\paragraph{Beside ``spot of size $l\times w$''.}
The side $w$ lies along the motion and $l$ across it. The track of a rotating chromium anode for stress measurement is modelled as a uniform wall of thickness $d$, with its back face held at the coolant temperature $T_0$. Heat flows along the wall normal, and the spot deposits a uniform absorbed flux $q=P/(lw)$ at the surface. The model's conductivity $k$ = 90 W\,m$^{-1}$\,K$^{-1}$, density $\rho$ = 7000 kg\,m$^{-3}$ and specific heat $c$ = 500 J\,kg$^{-1}$\,K$^{-1}$ are assumed constants.

The given data are $l$ = 10 mm, $w$ = 1 mm, $d$ = 3 mm, track circumference $L$ = 300 mm and speed $v$ = 30 m/s. The peak surface temperature $T_m$ may exceed $T_0$ by $\Theta=T_m-T_0$ = 600 K. A point of the track is heated for $t_w=w/v$ once in every period $\tau=L/v$.

\paragraph{Wrong attempt: the track is taken to enter the spot at coolant temperature.}
During one transit heat diffuses over about $\sqrt{\kappa t_w}$ = 29.3 $\mu$m, with $\kappa=k/(\rho c)$. This is less than a tenth of $w$, and $w<d$, so the wall is treated as a half-space. The attempt sets
\begin{equation}
D=T_m-T_0=\Theta \label{eq:fault}
\end{equation}
and inserts this rise into the moving-spot formula:
\begin{equation}
P_{\mathrm{wrong}}=\frac{lw\Theta}{2}\sqrt{\frac{\pi k\rho c\,v}{w}} . \label{eq:wrong}
\end{equation}
The wrong answer is 16.3 kW.

\paragraph{Symptom: the mean overtakes the peak.}
In the periodic steady state the mean flux $P/(lL)$ crosses the wall, so the mean surface temperature lies $Pd/(klL)$ above $T_0$. A peak cannot lie below its own mean, hence
\begin{equation}
P\le \frac{klL\Theta}{d}. \label{eq:cap}
\end{equation}
For this wall the bound is 54 kW at any speed. Equation~\eqref{eq:wrong} grows as $\sqrt v$ and breaks the bound above
\begin{equation}
v_*=\frac{4\kappa L^2}{\pi d^2 w},
\end{equation}
which is 327 m/s. A formula that permits this has lost the heat left by earlier turns.

\paragraph{Faulty line.}
It is \eqref{eq:fault}. The moving-spot formula gives the rise caused by the current transit. The surface already carries a residue $B$ from earlier transits, so the correct line is $D=\Theta-B$, with $B$ taken at the moment of exit.

\paragraph{Where the factor 2 comes from.}
Unit heat per area, released at time zero on the insulated surface of a half-space, gives the surface temperature $G_\infty(t)=1/\sqrt{\pi k\rho c\,t}$. A constant flux through one transit therefore gives
\begin{equation}
D=q\int_0^{t_w}G_\infty(t)\,dt=qa,\qquad
a=2\sqrt{\frac{w}{\pi k\rho c\,v}} . \label{eq:a}
\end{equation}
Solving for $P=lwq$ gives $P=(lwD/2)\sqrt{\pi k\rho c\,v/w}$. At fixed $D$ the power density scales as $\sqrt{v/w}$.

\paragraph{Mended derivation: the residue.}
In the periodic steady state the residue sums the heat of all earlier transits, including those long enough ago for their heat to have reached the cooled face, so it needs the response of the wall. With depth $x$ measured from the surface, the modes $\cos[(n+\tfrac12)\pi x/d]$ have zero slope at the surface and vanish at the back. Their squares integrate to $d/2$, which gives
\begin{equation}
G_d(t)=\frac{2}{\rho c d}\sum_{n=0}^{\infty}e^{-\lambda_n t},\qquad
\lambda_n=\frac{(n+\frac12)^2\pi^2\kappa}{d^2}.
\end{equation}
At exit, the transit $m$ turns earlier began $m\tau+t_w$ ago and ended $m\tau$ ago. Integrating over each such interval and summing the geometric series over $m\ge1$ gives $B=qb$ with
\begin{equation}
b=\frac{2}{\rho c d}\sum_{n=0}^{\infty}
\frac{1-e^{-\lambda_n t_w}}{\lambda_n\,(e^{\lambda_n\tau}-1)} . \label{eq:b}
\end{equation}

\paragraph{Why the peak is at exit.}
At time $s$ into a transit the surface warms at the rate
\begin{equation}
q\sum_{m=0}^{\infty}\bigl[G_d(m\tau+s)-G_d((m+1)\tau+s-t_w)\bigr].
\end{equation}
Every bracket is positive, because $G_d$ decreases and $\tau>t_w$. The surface thus warms until it leaves the spot.

\paragraph{Mended result.}
Setting $\Theta=q(a+b)$ gives
\begin{equation}
P=\frac{lw\Theta}{a+b},\qquad
\frac{P_{\mathrm{wrong}}}{P}=1+\frac{b}{a}. \label{eq:right}
\end{equation}
As $v\to\infty$, $a\to0$ and $b\to(w/L)(d/k)$, since $\sum_n 2/[(n+\frac12)^2\pi^2]=1$. Equation~\eqref{eq:right} then tends to the bound \eqref{eq:cap} instead of crossing it. At fixed $\Theta$ the $\sqrt{v/w}$ scaling is lost, because $D$ itself depends on speed.

Track speed $v$ is varied in the plot of $P$ and $P_{\mathrm{wrong}}$, with $\Theta$ = 600 K, $l$ = 10 mm, $w$ = 1 mm, $d$ = 3 mm, $L$ = 300 mm and the material constants held fixed. The wrong power crosses the bound \eqref{eq:cap} at $v_*$, whereas the permitted power stays below the bound and falls further behind $P_{\mathrm{wrong}}$ as the speed rises.

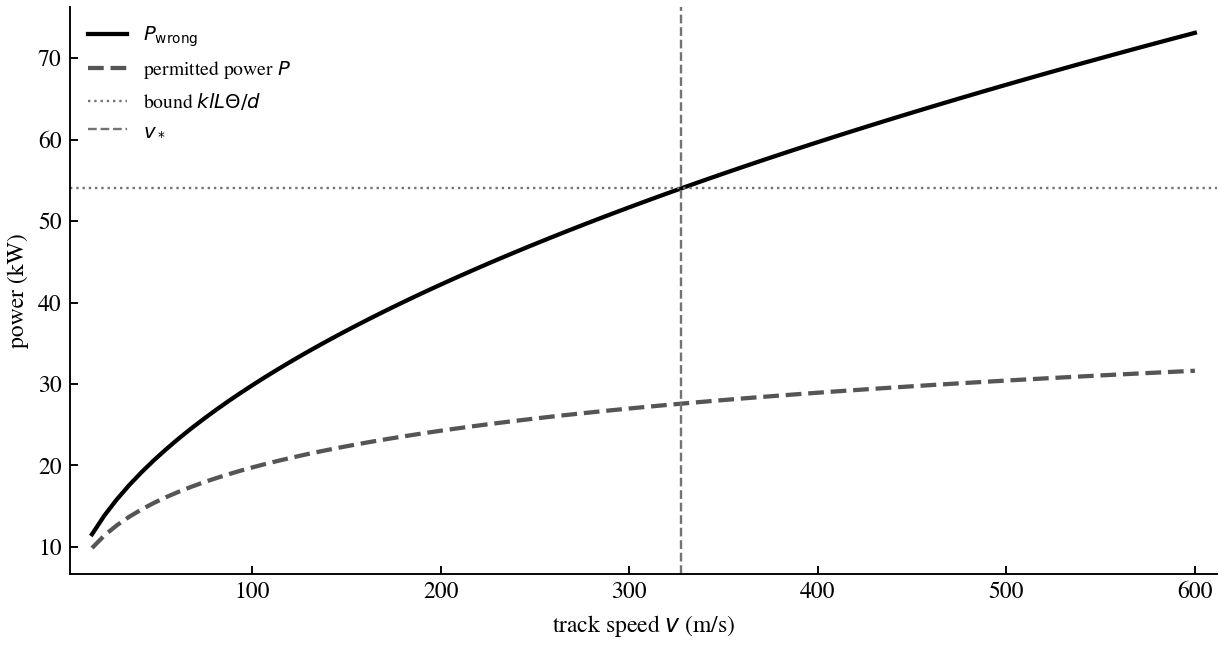

\paragraph{Size of the error.}
\begin{center}
\begin{tabular}{lr}
Permitted power $P$ & 13.0 kW\\
Wrong power $P_{\mathrm{wrong}}$ & 16.3 kW\\
Residue $B$ at permitted power & 124 K\\
Transit rise $D$ at permitted power & 476 K\\
Overestimate $b/a$ & 26.0 \%
\end{tabular}
\end{center}
Run at the wrong power, the model track would peak $\Theta b/a$ = 156 K above its permitted temperature.